# Why a grain boundary's resistance sits so close to its core

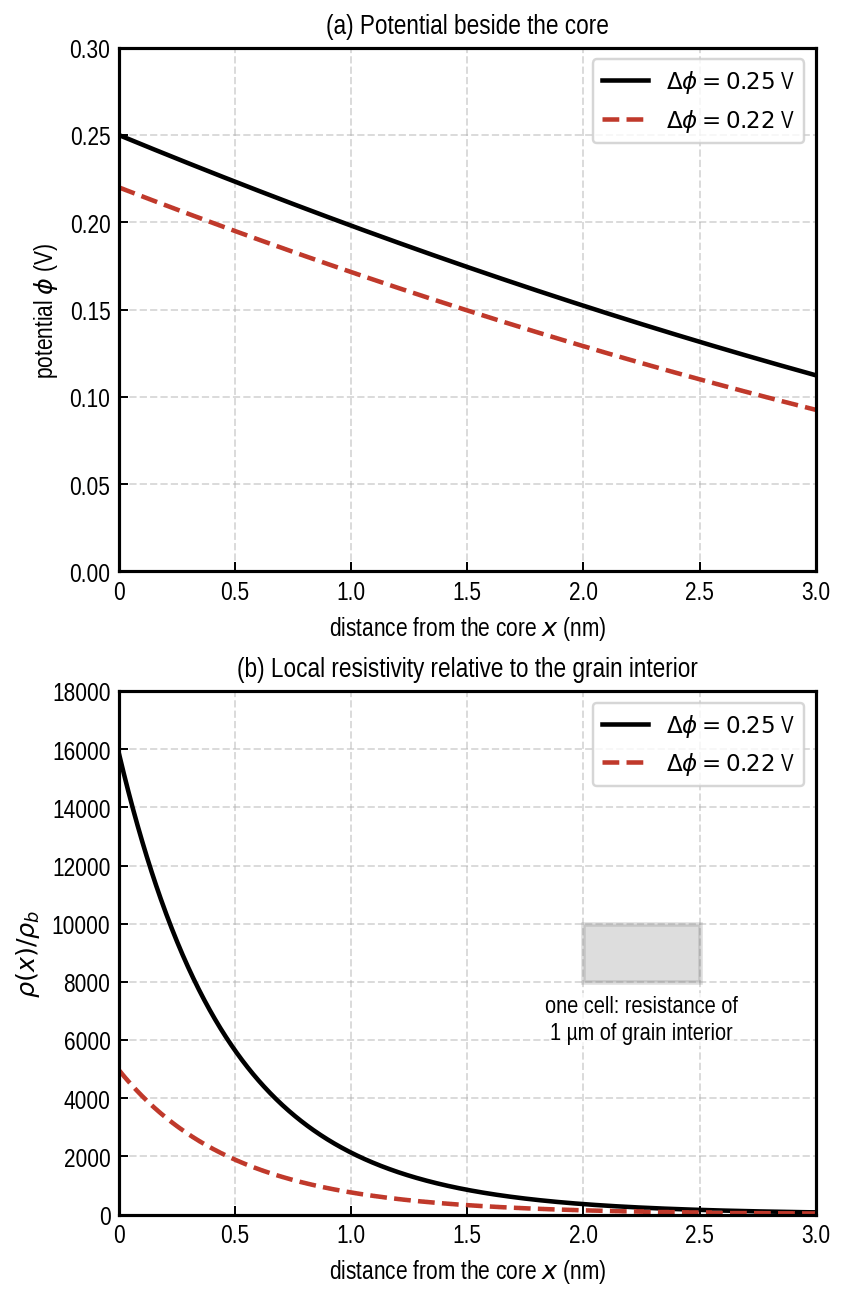

The model is an acceptor-doped oxide at 600 K that conducts by oxygen vacancies of charge $+2e$. A flat grain boundary has a positively charged core, and $x$ measures the distance from it into one grain. Permittivity and doping are round model values, not those of a particular material.

**1. Fixed charge bends the potential.** The positive core repels the vacancies and leaves behind immobile, negatively charged acceptors. Treat these as a uniform charge and neglect the few remaining vacancies. Poisson's equation then gives the potential $\phi$ a constant curvature, so each line in panel (a) is part of a parabola. It flattens out at zero about 9 nm from the core, well beyond the right edge of the plot.

The doping is the same for both core potentials $\Delta\phi$, and so is the curvature. The two lines are therefore pieces of one parabola. Start at 0.22 V on the vertical axis, where the dashed line begins, and go horizontally to the black line. You meet it slightly beyond 0.5 nm. Slide the black line left by that distance and it lies on the dashed one.

**2. The potential enters an exponent.** In equilibrium, the vacancy density falls by the Boltzmann factor $e^{-2e\phi/k_BT}$. If the vacancies are equally mobile everywhere and carry all the current, the local resistivity $\rho$, relative to the grain interior's $\rho_b$, rises by the inverse factor:

$$\frac{\rho(x)}{\rho_b}=e^{2e\phi(x)/k_BT}.$$

At 600 K, $k_BT/e=0.052$ V, so every 0.026 V of potential changes the resistivity by a factor $e$. Near the core, the black line in (a) loses roughly 0.05 V in the first nanometre. That is two factors of $e$, or one per half nanometre. This is why panel (b) collapses towards its baseline while the potential above it is still substantial.

**3. Slices in series add up to an area.** Current crossing the boundary passes through every slice in turn. A slice of thickness $dx$ adds $\rho(x)\,dx$ to the resistance per unit area. The area under a curve in (b) is therefore the thickness of grain interior that would have the same resistance as the layer. One grid cell is worth

$$0.5\ \mathrm{nm}\times 2000=1000\ \mathrm{nm}=1\ \mathrm{\mu m}.$$

**4. Count the cells.** Take the dashed curve first. Its first column, from 0 to 0.5 nm, holds about 1.6 cells, the second about 0.6, and everything further out about 0.5. The total is near 2.7 cells, or 2.7 µm of grain interior. The other grain carries a mirror-image layer, so the whole boundary is worth about 5 µm.

Now count under the black curve, joining partly filled cells into whole ones. The tail beyond 3 nm adds less than a tenth of a cell. Double your count for the two sides. The result, in micrometres, is the grain size at which boundary and interior contribute equally to the resistance. In smaller grains, the boundaries dominate.

**5. Check the count by sliding.** The shift found in (a) carries over to (b), because equal potentials give equal resistivities. The area under the black curve to the right of your shift distance must therefore match the whole dashed area, about 2.7 cells. What remains on the left is the resistance added by raising the core potential from 0.22 to 0.25 V. Electrically, those 30 mV amount to inserting one extra strip, little more than half a nanometre thick, at the most resistive place.

That strip is also where the model is under most strain. Its thickness is comparable with a lattice spacing, and real core charges and acceptors are discrete, so the potential varies along the boundary and current can favour the weaker spots. Your count gives the space-charge resistance of an ideally uniform boundary, without any resistance of the core itself.